Thickness distribution of a chamber deposit from the SiF₄ signal of a fluorine clean

STATEMENT

Fluorine atoms enter a well-mixed chamber at the rate G and remove a silicon nitride deposit of uneven thickness. SiF₄ forms at the rate P(t), and each molecule takes up ν fluorine atoms. Under the premises below, the area still covered at time t is

(1) A(t) = (L/k) νP(t) / [G − νP(t)],

and the initial thickness that is just clearing at time t is

(2) h(t) = [k/(νNL)] ∫₀ᵗ [G − νP(t′)] dt′.

The curve of A against h, with time as the parameter, gives the area on which the initial thickness exceeded h. It is the complementary cumulative distribution of the deposit. With A₀ the area covered at the start, the fraction of A₀ with initial thickness at most h is 1 − A(h)/A₀.

SYMBOLS AND UNITS

G: fluorine atoms supplied per unit time (s⁻¹).
P: SiF₄ molecules formed per unit time (s⁻¹).
n: number density of fluorine atoms in the chamber (m⁻³).
L: loss coefficient for fluorine atoms that do not etch (m³/s). The loss rate is Ln and includes pumping and recombination.
k: reaction coefficient of the deposit (m/s). Etching consumes kn fluorine atoms per unit area and time.
N: number density of silicon atoms in the deposit (m⁻³).
z: initial thickness at a given point of the surface (m).

PREMISES

(a) The gas is well mixed, so n has one value throughout the chamber at each instant.
(b) G, L and k are positive, and G stays above a fixed positive value throughout the clean. L and k are constant in time, and k is the same at every covered point. In particular, L does not change as surface is uncovered.
(c) The fluorine balance is quasi-steady: supply equals loss plus consumption at each instant, and the storage term in the gas is set to zero.
(d) The deposit has uniform composition and density. It recedes along its local normal, and the surface area of a covered patch stays constant until the patch clears.
(e) All silicon leaves as SiF₄ and all nitrogen as N₂. For the composition Si₃N₄ the reaction is

Si₃N₄ + 12 F → 3 SiF₄ + 2 N₂,

so ν = 12/3 = 4.

(f) The initial thickness is bounded, and the initial covered area A₀ is finite and positive.

PROOF

Step 1: fluorine density. The covered area A consumes knA fluorine atoms per unit time. Premise (c) gives

G = Ln + knA, hence n = G/(L + kA).

Since G and L are positive and A is finite, n is positive.

Step 2: density from the product signal. Each SiF₄ molecule takes up ν fluorine atoms, so

νP = knA.

Inserting this in the balance gives G = Ln + νP, and therefore

(3) n = (G − νP)/L.

Because n > 0, the difference G − νP is positive, and the division in (1) is allowed.

Step 3: covered area. Solving νP = knA for A and inserting (3) gives

A = νP/(kn) = (L/k) νP/(G − νP),

which is (1).

Step 4: removed thickness. A covered unit area loses kn/ν silicon atoms per unit time. A layer of thickness dh holds N dh silicon atoms per unit area. Hence

(4) dh/dt = kn/(νN) = k(G − νP)/(νNL).

The right-hand side is the same at every covered point, by premises (a), (b) and (d). Integration from h(0) = 0 gives (2).

Step 5: meaning of the curve. A point with initial thickness z has the remaining thickness z − h(t) as long as this is positive. It is therefore covered at time t if and only if z > h(t). The covered area A(t) is thus the area on which z > h(t). By (4), h increases strictly with time, so each h reached in the clean belongs to one instant, and A can be written as a function of h. This proves the statement.

If a finite area has one common thickness, it clears at one instant. A and P then step down together, and the value after the step belongs to the condition z > h.

CONSEQUENCES

Deposit volume. Multiplying (1) by (4) cancels L, k and G − νP:

A dh = (P/N) dt.

Let T be the time at which the last deposit clears. It is finite: A ≤ A₀ gives n ≥ G/(L + kA₀), and G stays above a fixed positive value by premise (b), so h grows at no less than a fixed positive rate and passes every bounded thickness. The integral of A over h is the initial deposit volume, since a point of thickness z contributes to A for all h from 0 to z. The mean initial thickness over A₀ is therefore

(5) z̄ = [1/(NA₀)] ∫₀ᵀ P dt.

Scale of the axes. L and k enter (1) and (2) through the ratio λ = L/k. A is proportional to λ and h to 1/λ. If A₀ is known, the initial rate P₀ = P(0) fixes the ratio through (1):

(6) λ = A₀(G − νP₀)/(νP₀).

Thickness density. For constant G and differentiable P, equation (1) gives

dA/dt = λνG (dP/dt)/(G − νP)².

Dividing by (4) and changing the sign gives the area per unit interval of initial thickness:

−dA/dh = −λ²ν²NG (dP/dt)/(G − νP)³.

Test of the premises. Steps 1 and 2 give νP/G = kA/(L + kA), which increases with A. Since A cannot grow during the clean, P cannot rise at constant G. A rising P at constant G contradicts at least one premise.

ILLUSTRATION: SiF₄ TRACE FROM A SiN CLEAN

A mass spectrometer records a made-up signal S, in arbitrary units, from an ion of SiF₄. Its background is S_b = 0.20. The signal above background is taken as proportional to the SiF₄ density in the chamber. SiF₄ is pumped at a constant volume flow and its balance is also quasi-steady, so its density is proportional to P. Hence P = c(S − S_b).

The model uses these assumed parameters:

c = 10²⁰ s⁻¹ per signal unit
G = 10²¹ s⁻¹, constant in time
N = 4 × 10²² cm⁻³
A₀ = 1.2 m²

With ν = 4, define the fluorine utilisation u = νP/G. At the first reading u₀ = 0.60, and (6) gives

λ = A₀(1 − u₀)/u₀ = 0.800 m².

Equations (1) and (2) become

A = λu/(1 − u), h = [G/(νNλ)] ∫₀ᵗ (1 − u) dt′.

The trace is taken as straight between readings. The integrand is then linear in each interval, and the trapezoidal rule gives its integral exactly:

h(tᵢ₊₁) = h(tᵢ) + [G/(νNλ)] (tᵢ₊₁ − tᵢ) [1 − (uᵢ + uᵢ₊₁)/2].

t (s) | S | u | A (m²) | h (nm)
0 | 1.70 | 0.60 | 1.200 | 0
90 | 1.70 | 0.60 | 1.200 | 281
180 | 1.70 | 0.60 | 1.200 | 562
210 | 1.40 | 0.48 | 0.738 | 670
240 | 0.90 | 0.28 | 0.311 | 816
270 | 0.40 | 0.08 | 0.070 | 1008
300 | 0.20 | 0 | 0 | 1233

The last two columns are the recovered distribution. The covered area stays at A₀ up to the third reading and falls from there on, so the thinnest deposit in the model measures 562 nm. The signal reaches background at the last reading, so the thickest deposit measures 1233 nm. A fraction 0.259 of the initial area carried more than 816 nm.

Equation (5), with the same straight-line trace, gives a mean initial thickness of 741 nm, which lies between the thinnest and the thickest deposit.

The covered area falls most steeply just beyond the thinnest deposit and then flattens into a tail that ends at the thickest. The curve shows A against h for the straight-line trace, with c = 10²⁰ s⁻¹ per signal unit, G = 10²¹ s⁻¹, N = 4 × 10²² cm⁻³ and A₀ = 1.2 m² held fixed. The points are the tabulated values, and the vertical line marks the mean initial thickness z̄.

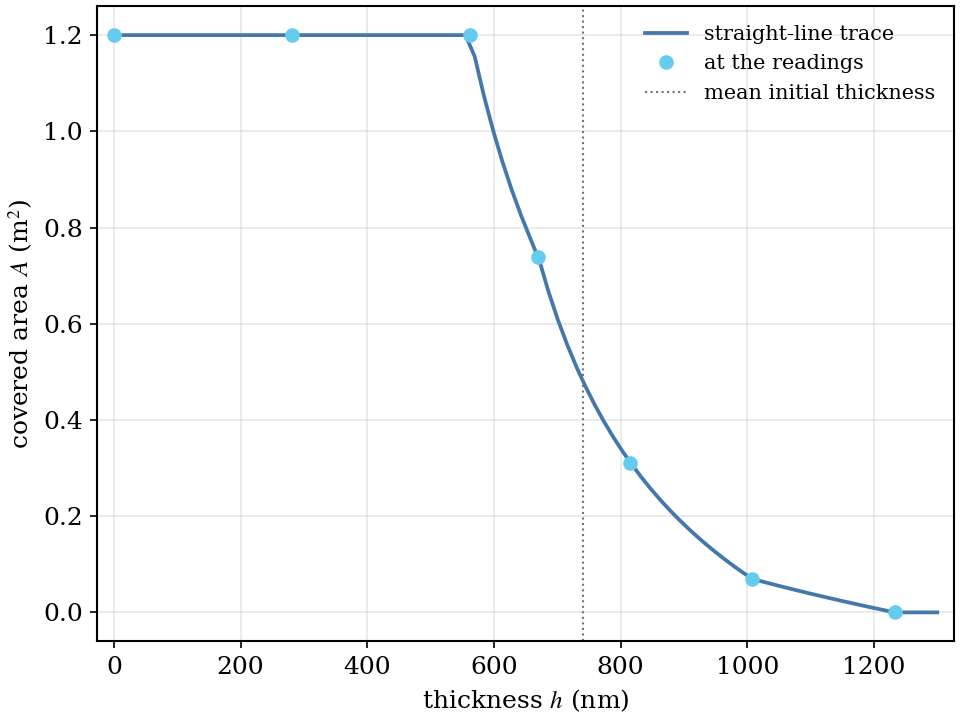

